# Self-limited ion migration across an oxide interface

## 1. Premises and conventions

SI units are used; $q>0$ is the elementary charge, $k$ the Boltzmann constant, $T$ the temperature and $\phi$ the electrostatic potential. The coordinate $s$ is normal to the interface. It points from oxide 1, which gives up ions, to oxide 2, which receives them.

- **P1. Geometry.** The interface is planar, with area $S$. The plane $s=0$ in oxide 1 holds $N$ mobile ions per area, each of charge $zq$, with $z$ a signed nonzero integer. Their number is $M=NS$. The limit $S\to\infty$ is taken at fixed $N$.
- **P2. Two states per ion.** An ion sits either on its home site at $s=0$ or on its own partner site at $s=d$ in oxide 2. The length $d$ is the hop distance. If $n$ ions have moved, the migrated fraction is $x=n/M$.
- **P3. Neutral reference.** With all ions at home, both planes are neutral. One transfer adds the charge $zq$ at $s=d$ and leaves a vacancy of effective charge $-zq$ at $s=0$. Fields and potentials are measured from their values at $x=0$.
- **P4. Migration free energy.** $G$ is the free energy of the migrated state minus that of the home state, for one ion with all others at home. It contains bonding, strain, vibrational entropy and the attraction between the ion and its own vacancy. It excludes the entropy of choosing which ions move. $G$ is a difference between end states and may have either sign; it is not the height of the barrier between them.
- **P5. Mean field.** The interaction among transferred charges is that of two uniformly charged sheets. The medium between the sheets is a linear dielectric with static permittivity $\varepsilon(s)$, independent of $x$.
- **P6. No outer field.** The electric displacement vanishes for $s<0$. No other charges are present, and no electrons move to screen the sheets.
- **P7. Equilibrium.** The ions exchange between their two states until equilibrium is reached at fixed temperature and pressure.
- **P8. Dilute transfer.** The migrated ions are dilute among the partner sites: $x\ll1$.

Sections 2–4 use P1–P7. Premise P8 enters in Section 5.

## 2. Electrostatics of the double layer

### Field and potential step

By P3 and P5 the plane $s=d$ carries the charge per area

$$\sigma=zqNx, \tag{1}$$

and the plane $s=0$ carries $-\sigma$.

By Gauss's law the normal displacement $D$ jumps at each sheet by the charge per area of that sheet. Start from $D=0$ at $s<0$ (P6). The first sheet gives $D=-\sigma$ for $0<s<d$. The second restores $D=0$ for $s>d$. The field is therefore confined to the slab between the sheets, where $E(s)=-\sigma/\varepsilon(s)$.

Define the effective permittivity $\varepsilon$ of the slab by

$$\frac{d}{\varepsilon}=\int_0^d\frac{ds}{\varepsilon(s)}. \tag{2}$$

This is an absolute permittivity, $\varepsilon=\varepsilon_r\varepsilon_0$. For a hop that runs a length $d_1$ in oxide 1 and $d_2$ in oxide 2, Eq. (2) reads $d/\varepsilon=d_1/\varepsilon_1+d_2/\varepsilon_2$.

Integrate $E=-d\phi/ds$ across the slab:

$$\Delta\phi\equiv\phi(d)-\phi(0)=\frac{\sigma d}{\varepsilon}=\frac{zqNd}{\varepsilon}\,x. \tag{3}$$

The product $\sigma d$ is the dipole moment per area, directed along $+s$ when positive.

### Work for one more transfer

Carrying one more ion across the step takes the work

$$zq\,\Delta\phi=Ux,\qquad U\equiv\frac{z^2q^2Nd}{\varepsilon}. \tag{4}$$

The charge enters squared, so $U>0$. The dipole field opposes further transfer for cations and anions alike. $U$ is the work per ion against the field of a completely transferred sheet.

### Energy of the layer

Build the layer reversibly at fixed temperature. When $\nu$ ions per area have crossed, the next one costs $z^2q^2\nu d/\varepsilon$. The electrostatic free energy per area is the sum of these costs:

$$\frac{F_{\rm el}}{S}=\int_0^{Nx}\frac{z^2q^2d}{\varepsilon}\,\nu\,d\nu=\frac12NUx^2. \tag{5}$$

The field energy gives the same value:

$$\int_0^d\frac{D^2}{2\varepsilon(s)}\,ds=\frac{\sigma^2d}{2\varepsilon}=\frac12NUx^2 .$$

The factor $1/2$ arises because the cost grows linearly from zero to $Ux$ during charging.

In terms of $n$, Eq. (5) is $F_{\rm el}=Un^2/(2M)$. For $n=1$ this vanishes as $M\to\infty$. The energy of an isolated transfer, already contained in $G$, is thus not counted twice.

## 3. Free energy of the ion sheet

Introduce two dimensionless parameters:

$$g=\frac{G}{kT},\qquad A=\frac{U}{kT}=\frac{z^2q^2Nd}{\varepsilon kT}. \tag{6}$$

By P4 and P5, every arrangement with $n$ migrated ions has the free energy $nG+Un^2/(2M)$. By P2, an arrangement is fixed by naming the ions that have moved, so there are $\binom Mn$ of them. The partition function, relative to the state with all ions at home, is

$$Z=\sum_{n=0}^{M}\binom Mn\exp\left(-gn-\frac{An^2}{2M}\right). \tag{7}$$

Apply Stirling's formula, $\ln m!=m\ln m-m+O(\ln m)$, to the three factorials of the binomial coefficient. The terms linear in $M$, $n$ and $M-n$ cancel. With $n=Mx$ the rest is

$$\ln\binom Mn=-M\left[x\ln x+(1-x)\ln(1-x)\right]+O(\ln M).$$

Each term of Eq. (7) therefore has the form $\exp[-Mf(x)+O(\ln M)]$, with

$$f(x)=gx+\frac12Ax^2+x\ln x+(1-x)\ln(1-x). \tag{8}$$

The function $f$ is the free energy per mobile ion in units of $kT$. Its parts are the migration free energy, the field energy and the mixing term.

The sum has $M+1$ positive terms. It lies between its largest term and $M+1$ times that term. Since $(\ln M)/M\to0$,

$$\lim_{M\to\infty}\left(-\frac{\ln Z}{M}\right)=\min_x f(x).$$

A fraction at which $f$ exceeds its minimum has a weight that falls exponentially with $M$. The equilibrium fraction is therefore the minimiser of $f$.

## 4. Equilibrium condition

Differentiate Eq. (8). The constants $+1$ and $-1$ from the two mixing terms cancel:

$$f'(x)=g+Ax+\ln\frac{x}{1-x},\qquad f''(x)=A+\frac{1}{x(1-x)}. \tag{9}$$

Three facts follow on the interval $0<x<1$.

1. $f''>0$, so $f'$ increases strictly.
2. $f'\to-\infty$ as $x\to0$, and $f'\to+\infty$ as $x\to1$.
3. By the intermediate value theorem and fact 1, $f'$ has a single zero $x_*$. It is the global minimum of $f$.

Setting $f'(x_*)=0$ and exponentiating gives the full equilibrium condition:

$$\frac{x_*}{1-x_*}=\exp(-g-Ax_*)=\exp\left(-\frac{G+zq\,\Delta\phi}{kT}\right). \tag{10}$$

This is a Boltzmann ratio for two states whose separation depends on their own occupation. The exponent contains the marginal cost $Ux$ of Eq. (4), which is twice the mean electrostatic cost $Ux/2$ per migrated ion.

Without the field term ($A=0$) the solution is

$$x_{\rm free}=\frac{1}{1+e^{g}}. \tag{11}$$

For $A>0$, Eq. (9) gives $f'(x_{\rm free})=Ax_{\rm free}>0$. Because $f'$ increases, its zero lies below that point: $x_*<x_{\rm free}$. The dipole field reduces the transfer for either sign of $G$.

## 5. Dilute solution

By P8, replace $1-x$ by 1 in Eq. (10). Keep $Ax$ in the exponent: P8 puts no limit on this product, since $A$ may be large. Call the solution of the resulting equation $x_0$:

$$x_0=e^{-g}\,e^{-Ax_0}. \tag{12}$$

Multiply both sides by $Ae^{Ax_0}$:

$$(Ax_0)\,e^{Ax_0}=Ae^{-g}.$$

Abbreviate $w=Ax_0$ and $y=Ae^{-g}$, so that

$$we^{w}=y. \tag{13}$$

For $w\ge0$ the left side has the derivative $(1+w)e^w>0$ and rises from 0 to infinity. Each $y>0$ thus has a single positive solution. No negative $w$ can solve the equation, because the left side would be negative. The solution is by definition the principal branch of the Lambert function, $w=W(y)$.

Divide by $A$ to obtain the migrated fraction:

$$\boxed{\,x_0=\frac{W\!\left(Ae^{-G/kT}\right)}{A},\qquad A=\frac{z^2q^2Nd}{\varepsilon kT}\,} \tag{14}$$

Insert $x_0$ in Eqs. (3) and (4). The potential step and the migrated number per area are

$$\Delta\phi=\frac{kT}{zq}\,w,\qquad Nx_0=\frac{\varepsilon kT}{z^2q^2d}\,w. \tag{15}$$

So $w$ is the work against the dipole field in units of $kT$. By Eq. (12), $e^{-w}$ is the factor by which that field lowers the fraction below the bare Boltzmann factor $e^{-g}$.

The logarithm of Eq. (12), multiplied by $kT$, is the balance

$$G+zq\,\Delta\phi+kT\ln x_0=0. \tag{16}$$

Transfer stops where the migration free energy, the electrical work and the mixing term add up to zero.

## 6. Range and error of the dilute solution

### When the fraction is small

Solve Eq. (16) for $G$, using $zq\,\Delta\phi=Ux_0$:

$$G=-kT\ln x_0-Ux_0 .$$

The right side decreases strictly with $x_0$. For a chosen level $\eta$ between 0 and 1, the condition $x_0\le\eta$ is therefore equivalent to

$$G\ge G_\eta\equiv kT\ln\frac1\eta-U\eta. \tag{17}$$

If $U\eta>kT\ln(1/\eta)$, the threshold $G_\eta$ is negative. The transfer can then be dilute although each isolated hop lowers the free energy. In that case the field is what keeps P8 satisfied.

### Bound on the error

Take logarithms of Eqs. (12) and (10):

$$\ln x_0+Ax_0=-g,\qquad \ln x_*+Ax_*=-g+\ln(1-x_*).$$

Subtract the second from the first:

$$\ln\frac{x_0}{x_*}+A(x_0-x_*)=-\ln(1-x_*). \tag{18}$$

The right side is positive. Both terms on the left have the sign of $x_0-x_*$. Hence $x_0>x_*$: the dilute formula overestimates the fraction.

Define the relative error $\delta=(x_0-x_*)/x_0$, which lies between 0 and 1. The first term of Eq. (18) is $-\ln(1-\delta)$, which exceeds $\delta$. The second term equals $w\delta$. For $x_0<1$ the right side is smaller than $-\ln(1-x_0)$, because $x_*<x_0$. Together these give

$$0<\delta<\frac{-\ln(1-x_0)}{1+w}. \tag{19}$$

For small $x_0$ the bound is $x_0/(1+w)$ to leading order. Since $\Delta\phi$ is proportional to $x$, the same bound holds for the relative error of the potential step.

## 7. Weak and strong feedback

The single parameter $y=Ae^{-g}$ fixes $w$ and so decides the regime.

### Weak feedback, $y\ll1$

Equation (13) gives $w=ye^{-w}<y$. Then $e^{-w}>1-w>1-y$, and Eq. (12) yields

$$(1-y)\,e^{-g}<x_0<e^{-g}. \tag{20}$$

The fraction is the bare Boltzmann factor, to a relative error below $y$. It is independent of $N$, $d$ and $\varepsilon$ to that accuracy. By Eq. (3), the potential step is then proportional to $Nd/\varepsilon$.

### Strong feedback, $y\gg1$

Put $L=\ln y=\ln A-g$. The logarithm of Eq. (13) is

$$w+\ln w=L. \tag{21}$$

Suppose $L>1$. The left side increases with $w$ and equals 1 at $w=1$, so $w>1$. Now use $w=L-\ln w$ three times.

1. $\ln w>0$ gives $w<L$.
2. $\ln w<\ln L$ then gives $w>L-\ln L$.
3. $\ln w>\ln(L-\ln L)$ then gives $w<L-\ln(L-\ln L)$.

The last two results bracket the solution:

$$L-\ln L<w<L-\ln(L-\ln L). \tag{22}$$

Divide by $L$: it follows that $w/L\to1$ as $L\to\infty$. At fixed $G$ and $T$, $L$ grows as $\ln N$. By Eq. (15), the migrated number and the potential step then grow logarithmically with the supply of ions, while the fraction falls as $(\ln N)/N$. This is the self-limitation: added ions raise the dipole by ever smaller amounts.

### Low-temperature limit

Hold $U$ and $G<0$ fixed, with $|G|\ll U$, and let $T\to0$. Then

$$kTL=|G|+kT\ln\frac{U}{kT}\to|G| .$$

Also $kT\ln L\to0$, because $L$ grows as $1/T$. Multiplying Eq. (22) by $kT$ shows that $kTw\to|G|$. Hence

$$x_0\to\frac{|G|}{U},\qquad \Delta\phi\to\frac{|G|}{zq}. \tag{23}$$

The same fraction minimises $Gx+Ux^2/2$, the free energy per ion without the mixing term. The limiting step contains neither $N$ nor $d$ nor $\varepsilon$: ions cross until the electrical work cancels the gain $|G|$.

At finite temperature, Eq. (16) gives $zq\,\Delta\phi=|G|+kT\ln(1/x_0)$ for $G<0$. The mixing term drives the work above $|G|$.

## 8. Response to the parameters

Differentiate Eq. (21): $(1+1/w)\,dw=dL$. With $L=\ln A-g$,

$$dw=\frac{w}{1+w}\,(d\ln A-dg). \tag{24}$$

**Change of $G$ at fixed $A$ and $T$.** Use $x_0=w/A$ and $zq\,\Delta\phi=kTw$:

$$\frac{\partial\ln x_0}{\partial G}=-\frac{1}{kT(1+w)},\qquad \frac{\partial(zq\,\Delta\phi)}{\partial G}=-\frac{w}{1+w}. \tag{25}$$

The bare Boltzmann factor has the logarithmic slope $-1/kT$. The field divides that slope by $1+w$. A share $w/(1+w)$ of any small change in $G$ is cancelled by the change in electrical work.

**Change of $N$ at fixed $G$, $T$, $d$ and $\varepsilon$.** Here $d\ln A=d\ln N$, so

$$\frac{\partial\ln|\Delta\phi|}{\partial\ln N}=\frac{1}{1+w},\qquad \frac{\partial\ln x_0}{\partial\ln N}=-\frac{w}{1+w}. \tag{26}$$

The exponent of the step falls from 1 at weak feedback towards 0 at strong feedback. Since $N$, $d$ and $\varepsilon$ enter $A$ in the combination $Nd/\varepsilon$, the same two exponents hold for $d$ and for $1/\varepsilon$.

## 9. Approach to equilibrium

Add a kinetic premise. An ion at home hops forward at the rate $\Gamma_+(x)$, and a migrated ion hops back at the rate $\Gamma_-(x)$. Both rates are positive and smooth, and they obey detailed balance in the momentary field:

$$\frac{\Gamma_+(x)}{\Gamma_-(x)}=e^{-g-Ax}.$$

The fraction changes by forward hops minus backward hops. Factor out the backward term and use Eq. (9):

$$\frac{dx}{dt}=\Gamma_+(1-x)-\Gamma_-x=\Gamma_-x\left[e^{-f'(x)}-1\right]. \tag{27}$$

The bracket is positive for $x<x_*$ and negative for $x>x_*$. So $x(t)$ moves monotonically towards $x_*$, the single zero of the right side. A barrier that multiplies both rates by a common factor changes the time scale and leaves $x_*$ unchanged.

Near $x_*$ the bracket is $-f''(x_*)(x-x_*)$ to first order. A small deviation decays as $e^{-t/\tau}$, with

$$\frac1\tau=\Gamma_-(x_*)\,x_*f''(x_*)=\Gamma_-(x_*)\left[\frac{1}{1-x_*}+Ax_*\right]. \tag{28}$$

Under P8 this becomes $1/\tau=\Gamma_-(x_*)(1+w)$. The factor $1+w$ that weakens the response in Eq. (25) also shortens the relaxation. Near equilibrium, P7 requires a holding time long compared with $\tau$.

## 10. Role of the site counting

Equation (14) rests on the counting in P2. Two changes of that premise can be carried through directly.

**Several partner sites.** Let each ion have $m$ equivalent partner sites of its own. The number of arrangements gains the factor $m^n$. In Eq. (7) this replaces $g$ by $g-\ln m$. Equation (14) then holds with $G-kT\ln m$ in place of $G$.

**Unpaired ions and vacancies.** Let any migrated ion occupy any of $M$ receiving sites, with $G$ now referring to a separated ion and vacancy. Vacancies and migrated ions are placed independently, in $\binom Mn^2$ ways. The mixing term in Eq. (8) doubles, and the equilibrium condition becomes

$$g+Ax+2\ln\frac{x}{1-x}=0 .$$

Division by 2 restores the condition $f'=0$ of Eq. (9), with $g/2$ and $A/2$ as parameters. The dilute solution is therefore

$$x_0^{\rm unpaired}=\frac2A\,W\!\left(\frac A2\,e^{-g/2}\right). \tag{29}$$

This is Eq. (14) with $T$ replaced by $2T$ at fixed $G$ and $U$. The limit (23) is thus the same for both countings. The remaining sections use P2.

## 11. Flat-band shift of a gate stack

Take the layer order gate, oxide 1, oxide 2, semiconductor. Let the ions equilibrate at $T$ and then stay fixed, with $d$ and $\varepsilon$ unchanged. Let all other potential steps in the stack be unaffected by the transfer. The gate voltage is the potential of the gate relative to the semiconductor.

At flat band the field at the semiconductor surface is zero. With no other charges in the stack, $D=0$ in both oxides outside the slab, as in P6. The transfer then changes the potential of the gate side relative to the semiconductor side by $\phi(0)-\phi(d)$. The flat-band voltage shifts by

$$\Delta V_{\rm FB}=-\Delta\phi=-\frac{kT}{zq}\,W\!\left(Ae^{-G/kT}\right). \tag{30}$$

Here $T$ is the temperature of equilibration. Anions moving towards the semiconductor ($z<0$) give a positive shift, and cations a negative one. The thicknesses of the two oxides do not appear, because the field is confined to the slab.

## 12. Numerical illustration: oxygen ions at Al₂O₃/SiO₂

### Model

Oxide 1 is Al₂O₃, on the gate side, and oxide 2 is SiO₂. The temperature is 1200 K.

The compiled values for bulk corundum are the lattice constants $a$ = 4.7589 Å and $c$ = 12.991 Å (Lallet 2009), and the static dielectric constant along $c$, 11.614 (Stokey 2021). They are assumed to apply unchanged at the temperature of the model.

The following are assumed parameters of the model interface.

- The Al₂O₃ side is corundum with its $c$ axis normal to the interface.
- The mobile plane holds 3 oxygen ions per basal cell of area $\sqrt3\,a^2/2$.
- The ions have the charge number $z$ = −2 and move from Al₂O₃ into SiO₂.
- The hop distance is $c$ divided by 6.
- The whole slab has the dielectric constant of corundum along $c$.
- The migration free energy is $G$ = −0.5 eV, so an isolated hop is downhill.

All results below belong to this model.

### Evaluation

| Quantity | Source | Value |
|---|---|---|
| $N$ | ions per basal area | 1.53 × 10¹⁵ cm⁻² |
| $d$ | fraction of $c$ | 0.217 nm |
| $kT$ | given temperature | 0.103 eV |
| $U$ | Eq. (4) | 20.6 eV |
| $A$ | Eq. (6) | 199.6 |
| $g$ | Eq. (6) | −4.84 |
| $y=Ae^{-g}$ | Eq. (13) | 2.51 × 10⁴ |
| $w=W(y)$ | Eq. (13) | 8.046 |
| $x_0$ | Eq. (14) | 0.04031 |
| $Nx_0$ | Eq. (15) | 6.17 × 10¹³ cm⁻² |
| $\Delta\phi$ | Eq. (15) | −0.416 V |

**Regime.** $L$ = 10.13 exceeds 1, so Eq. (22) applies. It places $w$ between 7.816 and 8.075.

**Diluteness.** For the level $\eta$ = 0.1, Eq. (17) gives $G_\eta$ = −1.83 eV. The assumed $G$ lies above this threshold, so $x_0<\eta$. Solving the full condition (10) numerically gives $x_*$ = 0.04013. The relative error of the dilute formula is 0.453 %, below the bound of 0.455 % from Eq. (19).

**Balance.** In Eq. (16) the migration free energy is −0.5 eV and the mixing term is −0.332 eV. The electrical work of 0.832 eV cancels their sum.

**Response.** The exponent $1/(1+w)$ of Eq. (26) is 0.111. Doubling $N$ in Eq. (14) raises the magnitude of the step by 7.69 % and lowers the fraction to 0.0217. By Eq. (25), the field cancels a share 0.889 of any small change in $G$.

The supply of ions $N$ is varied in the figure, which shows the step $|\Delta\phi|$ from the full condition (10) and from the dilute solution (15) at $G$ = −0.5 eV and $T$ = 1200 K, with $d$ and $\varepsilon$ fixed. At small $N$ most ions cross, so P8 fails and the dilute formula overestimates the step. At large $N$ the curves merge above the level $|G|/(|z|q)$ = 0.25 V and rise only logarithmically; the model interface lies in this self-limited range.

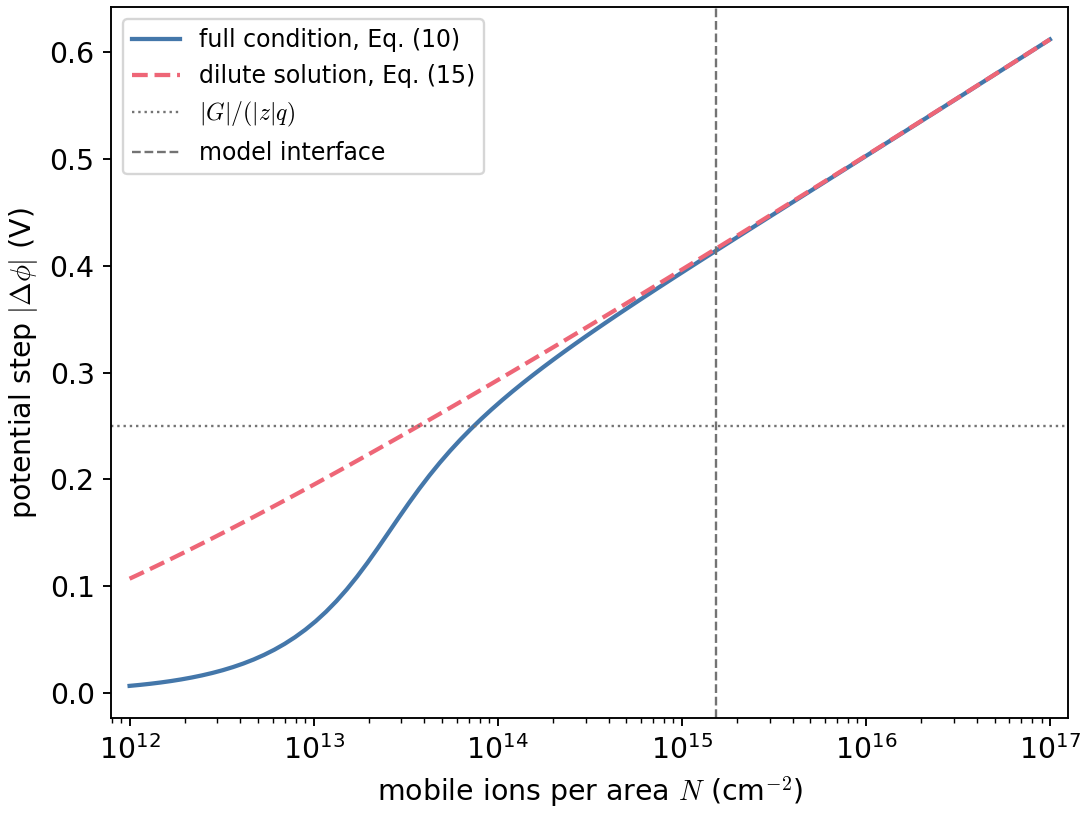

**Outcome.** Without the field term, Eq. (11) would give a migrated fraction of 0.992, and that charge would produce a step of magnitude 10.2 V by Eq. (3). With the field term, the transfer stops at 4.03 % of the mobile plane. The SiO₂ side is charged negatively and the Al₂O₃ side positively, and Eq. (30) gives a flat-band shift of +0.416 V.